You're right that curve 2 lies farther from the dashed curve than curve 1 does. At $r = 0.15$ bohr I read gaps of about 1.4 and 0.9. But that doesn't mean the search took a wrong turn at step 2: bisection never promises that each guess beats the last. It promises only that the interval containing the answer halves.

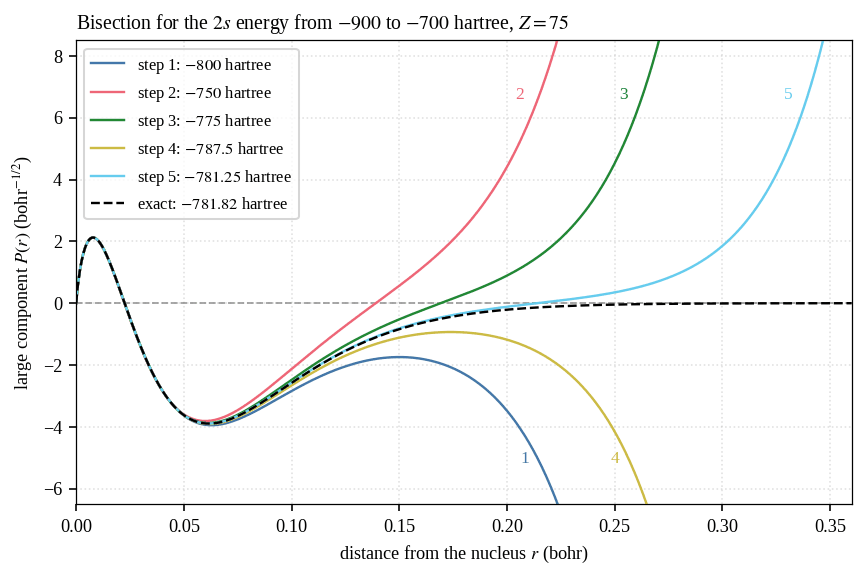

Each curve is a trial solution of the Dirac equation for one electron around a point nucleus with $Z=75$. $P$ is the larger of its two radial parts. You choose an energy, start at the nucleus and follow the solution outwards. Unless the energy is exactly right, the tail runs away, and its direction is all the algorithm needs.

Count the places where each curve crosses zero, leaving out the start at $r=0$. The true 2s curve has one crossing. A trial energy that is too high adds a second, and the tail then leaves through the top. If the energy is too low, the second crossing never comes and the tail leaves through the bottom.

So curve 1 makes −800 the new lower limit, and curve 2 makes −750 the new upper limit. Now do the same for 3, 4 and 5, replacing one limit each time. You should end with an interval 6.25 hartree wide, whose midpoint, the next trial, is −784.375.

Compare that with the exact −781.82. Step 6 will miss by about 2.6 hartree, although step 5 missed by only 0.6! The algorithm can't know that step 5 was a lucky hit, because it uses the direction of the tail and not how late the tail breaks away.

You control two settings:

- **Number of steps.** After $n$ steps the interval is $200/2^n$ hartree wide, so 11 steps bring it below 0.1.
- **Starting interval.** Doubling its width costs just one extra step, but 2s must remain the only s level inside. Otherwise "up means too high" no longer holds throughout.